\section*{Quarter-wave depth of focus from three plane waves}

\textbf{Student.} A g-line stepper works at a vacuum wavelength of 436~nm and a numerical aperture of 0.28 in air, with an assumed refractive index of 1. How does a path error of a quarter wave become a distance along the axis?

\textbf{Lecturer.} First the conventions. All lengths are on the image side. The coordinate $z$ runs along the axis in the direction of travel, with $z=0$ at best focus. The vacuum wavelength is $\lambda$, the index of the image space is $n$, and $k=2\pi n/\lambda$. The marginal ray makes an angle $\theta$ with the axis, where $0<\theta<\pi/2$ and $\mathrm{NA}=n\sin\theta$. The lens is free of aberrations, so all rays reach the focal point in phase.

A ray at angle $\vartheta$ stands for a plane wave with that direction. At the axial point a distance $z$ from focus, its phase has advanced by $kz\cos\vartheta$, while that of the axial wave has advanced by $kz$. The optical path difference is therefore
\begin{equation}
\Delta(\vartheta)=nz(1-\cos\vartheta)=2nz\sin^2(\vartheta/2).
\label{path}
\end{equation}

\textbf{Student.} I object to the cosine. Between the focal plane and the plane at $z$, the slanted ray covers a length $z/\cos\vartheta$, which is longer than $z$. Why does its phase come out smaller than the axial one?

\textbf{Lecturer.} Because that ray doesn't end on the axis. It starts at the focus and ends at the lateral position $x=z\tan\vartheta$. Its phase there is $kz/\cos\vartheta$. To compare it with the axial wave at the same point, we go back to $x=0$ along the plane at $z$, which removes $k\sin\vartheta$ times $z\tan\vartheta$:
\begin{equation}
\frac{kz}{\cos\vartheta}-kz\tan\vartheta\,\sin\vartheta=kz\cos\vartheta .
\end{equation}
The two descriptions agree once both phases refer to the same point.

\textbf{Student.} Then why pick out the marginal ray? The pupil contains all the angles in between.

\textbf{Lecturer.} For fixed $z$, the size of $\Delta(\vartheta)$ grows with $\vartheta$ from zero to its value at $\theta$. If the marginal ray satisfies $|\Delta|\le\lambda/4$, every other ray does too. Setting $|\Delta(\theta)|=\lambda/4$ gives the limits $z=\pm z_q$ with
\begin{equation}
z_q=\frac{\lambda}{4n(1-\cos\theta)}=\frac{\lambda}{8n\sin^2(\theta/2)} .
\label{zq}
\end{equation}
The full range from one limit to the other is $2z_q$. For the stepper, $\theta$ is 16.3~degrees and $z_q$ is 2725~nm.

\textbf{Student.} That is a convention about phases. Show me an image in which something definite happens at $z_q$, and use as few waves as you can. Two should do: one axial, one marginal.

\textbf{Lecturer.} Test it. Let their real amplitudes be $A$ and $B$, with parallel electric fields. With $K=k\sin\theta$ and
\begin{equation}
\varphi=kz(1-\cos\theta),
\label{phi}
\end{equation}
the intensity is
\begin{equation}
I_2(x,z)=A^2+B^2+2AB\cos(Kx-\varphi).
\end{equation}
Defocus moves the fringes sideways by $\varphi/K=z\tan(\theta/2)$, but their maximum and minimum keep the values $(A\pm B)^2$. The same holds for any two plane waves, since their interference term is a single cosine of constant amplitude. Two waves have no depth of focus in their contrast, so the smallest model needs a third.

\textbf{Student.} Where does the third come from?

\textbf{Lecturer.} From a grating mask. Take equal lines and spaces of pitch $p=\lambda/\mathrm{NA}$, illuminated coherently along the axis. The mask transmits amplitude 1 for $|x|<p/4$ and 0 in the rest of each period. Its Fourier amplitudes of orders zero and $\pm1$ are
\begin{equation}
A_0=\frac12,\qquad
A_1=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac1\pi .
\end{equation}
The first orders have transverse wave number $2\pi/p=2\pi\,\mathrm{NA}/\lambda=K$, so they travel at $\pm\theta$, on the edge of the pupil. We count the edge as open. Higher orders fall outside and are blocked. The model lens passes the three remaining orders with unchanged relative amplitudes and equal phases at focus. The light is polarised along the grating lines, so the three electric fields are parallel at every $\theta$ and add as scalars:
\begin{equation}
E=e^{ikz}\left[A_0+2A_1e^{-i\varphi}\cos Kx\right].
\label{field}
\end{equation}
Here the time factor is $e^{-i\omega t}$. The squared modulus is
\begin{equation}
I(x,z)=A_0^2+4A_1^2\cos^2Kx+4A_0A_1\cos\varphi\,\cos Kx .
\label{intensity}
\end{equation}

\textbf{Student.} The middle term doesn't depend on defocus at all. So the pattern survives?

\textbf{Lecturer.} A pattern survives, but look at its period. The middle term repeats every $p/2$. The last term alone distinguishes the centre of a bright line, $x=0$, from the centre of a dark space, $x=p/2$:
\begin{equation}
I(0,z)-I(p/2,z)=8A_0A_1\cos\varphi=\frac4\pi\cos\varphi .
\label{difference}
\end{equation}
Going outwards from focus, this difference first vanishes at $|\varphi|=\pi/2$. By (\ref{phi}), that means
\begin{equation}
|z|=\frac{\pi}{2k(1-\cos\theta)}=\frac{\lambda}{4n(1-\cos\theta)}=z_q .
\end{equation}
This is the limit (\ref{zq}), with no small-angle step. The amplitudes $A_0$ and $A_1$ don't enter it, provided neither is zero.

\textbf{Student.} Give me intensities, in units of the intensity that a fully transparent mask would give.

\textbf{Lecturer.} At focus, the line centre has $(A_0+2A_1)^2=1.29$ and the space centre has $(A_0-2A_1)^2=0.0187$. At $z=\pm z_q$, both have $A_0^2+4A_1^2=0.655$. The image then has period $p/2$, which is 779~nm for the stepper, while the mask has period 1560~nm.

\textbf{Student.} I still see a loophole. At the nominal edge, $x=p/4$, the cosine $\cos Kx$ is zero, so the intensity there is $A_0^2=1/4$ at every defocus. If the resist switches at exactly that intensity, the edge never moves. Where is the damage?

\textbf{Lecturer.} In the slope. Define the normalised slope as the feature width $p/2$ times the fall of $\ln I$ per unit length, taken outwards at the right-hand edge of the bright line. Differentiating (\ref{intensity}) gives
\begin{equation}
S(z)=-\frac p2\left.\frac{\partial\ln I}{\partial x}\right|_{x=p/4}
=\frac p2\,\frac{4A_1K\cos\varphi}{A_0}=8\cos\varphi .
\label{slope}
\end{equation}
For a threshold resist, a small relative dose change $\epsilon$ moves this edge by $\epsilon p/(2S)$ to first order. The slope is 8 at focus and zero at $z_q$. As $|z|$ approaches $z_q$ from inside, the first-order edge shift per unit dose change grows without bound. The edge is stable against defocus, but its tolerance to dose closes at the quarter-wave limit.

\textbf{Student.} Then I can use every defocus short of $z_q$, if I hold the dose perfectly?

\textbf{Lecturer.} Not with that threshold. Subtract $1/4$ from the intensity and factor the rest:
\begin{equation}
I-\frac14=\frac2\pi\cos Kx\left(\frac2\pi\cos Kx+\cos\varphi\right).
\end{equation}
In the dark space $\cos Kx$ runs from zero down to $-1$. The whole space stays below threshold if the bracket stays positive there, which requires $\cos\varphi>2/\pi$. Starting from focus, this holds for
\begin{equation}
|z|<z_s=\frac{2}{\pi}\arccos\!\left(\frac2\pi\right)z_q .
\end{equation}
The factor is 0.561, so $z_s$ is 1530~nm for the stepper. Beyond it, the centre of the space rises above threshold and a false line appears. The quarter-wave limit marks the loss of the fundamental period, and the window for this threshold lies inside it.

The intensity $I(x,z)$, in units of that for a fully transparent mask, is plotted against $x/p$ at the defocus values $0$, $z_s$ and $z_q$, with $A_0=1/2$ and $A_1=1/\pi$ held fixed. All three curves pass through the threshold $1/4$ at the nominal edge $x=p/4$, but their slope there falls to zero at $z_q$. At $z_s$ the centre of the dark space just touches the threshold, and at $z_q$ it is as bright as the centre of the line.

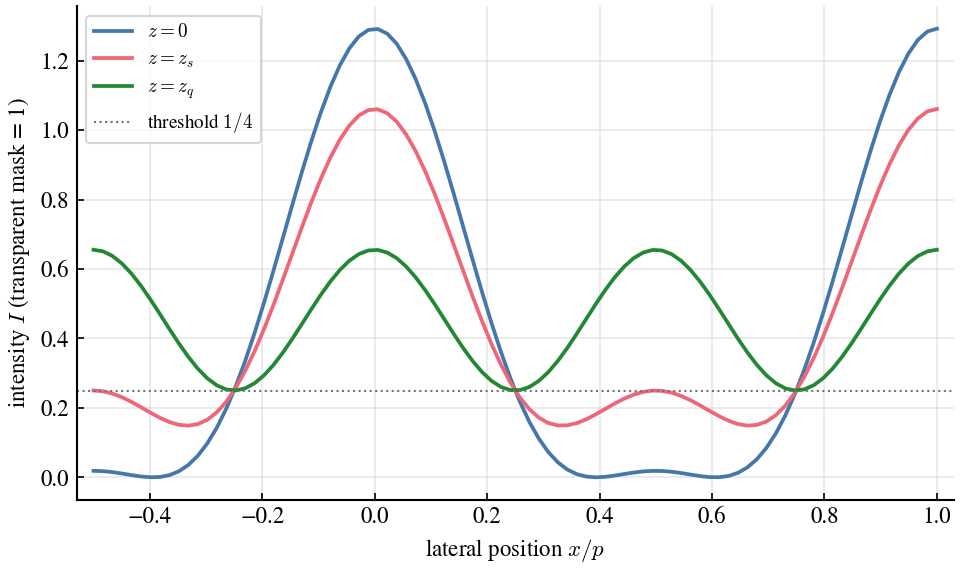

\textbf{Student.} Now the shorter formula, $n\lambda/(2\,\mathrm{NA}^2)$. Why carry half-angles around?

\textbf{Lecturer.} For small $\theta$, $\sin^2(\theta/2)$ tends to $\theta^2/4$ and $\mathrm{NA}$ to $n\theta$, which turns (\ref{zq}) into your formula. Call its value $z_p$. The ratio of the two at any angle is
\begin{equation}
\frac{z_q}{z_p}=\frac{\sin^2\theta}{4\sin^2(\theta/2)}=\cos^2(\theta/2).
\label{ratio}
\end{equation}
This is below one, so $z_p$ is the larger of the two. In the three-wave image, the phase at $z_p$ is $\varphi=\pi/[2\cos^2(\theta/2)]$. For $0<\theta<\pi/2$ it lies between $\pi/2$ and $\pi$, where the cosine is negative. At the small-angle limit the fundamental has already returned with reversed sign: the line centres are darker than the space centres.

\textbf{Student.} By how much, for my stepper? And for a lens that deserves to be called high-aperture?

\textbf{Lecturer.} Put a second model lens beside it, with an assumed aperture of 0.96 and the same wavelength and index. Each lens images a grating of its own pitch $\lambda/\mathrm{NA}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Stepper & Second lens\\
\hline
$\mathrm{NA}$ & 0.28 & 0.96\\
$\theta$ (degrees) & 16.3 & 73.7\\
$p$ (nm) & 1560 & 454\\
$z_q$ (nm) & 2725 & 151.4\\
$z_p$ (nm) & 2781 & 236.5\\
$z_q/z_p$ & 0.980 & 0.640\\
$S(z_p)$ & $-0.256$ & $-6.18$\\
\hline
\end{tabular}
\end{center}

For the stepper, the small-angle formula exceeds the quarter-wave limit by 2.04\%. For the second lens the excess is 56.2\%, and the negative slope in the last row shows the reversed image.

\textbf{Student.} One last objection. Your grating puts light at three points of the pupil. The general statement speaks of a full cone. Does a full cone also lose its image at $z_q$?

\textbf{Lecturer.} Compare the intensity on the axis. Fill the cone with scalar waves of equal amplitude per unit solid angle, in phase at focus. With $u=\cos\vartheta$, the solid angle is proportional to $du$, and the axial field relative to focus is
\begin{equation}
U(z)=\frac{1}{1-\cos\theta}\int_{\cos\theta}^{1}e^{ikzu}\,du,
\qquad
|U|^2=\left[\frac{\sin(\varphi/2)}{\varphi/2}\right]^2 .
\label{cone}
\end{equation}
The same $\varphi$ appears as in (\ref{phi}). At $z_q$ it equals $\pi/2$, and the cone keeps a fraction $8/\pi^2=0.811$ of its focal intensity.

\textbf{Student.} So the limit is the same distance, but the damage differs.

\textbf{Lecturer.} Yes. The general statement fixes the largest path difference in the pupil at $\lambda/4$. What this does to the image depends on how the light fills the pupil. The filled cone also contains waves with smaller path differences, and its axial peak is lowered to the fraction just found. The grating puts all its diffracted light at the largest path difference, so its fundamental vanishes at exactly
\begin{equation}
z=\pm\frac{\lambda}{8n\sin^2(\theta/2)} .
\end{equation}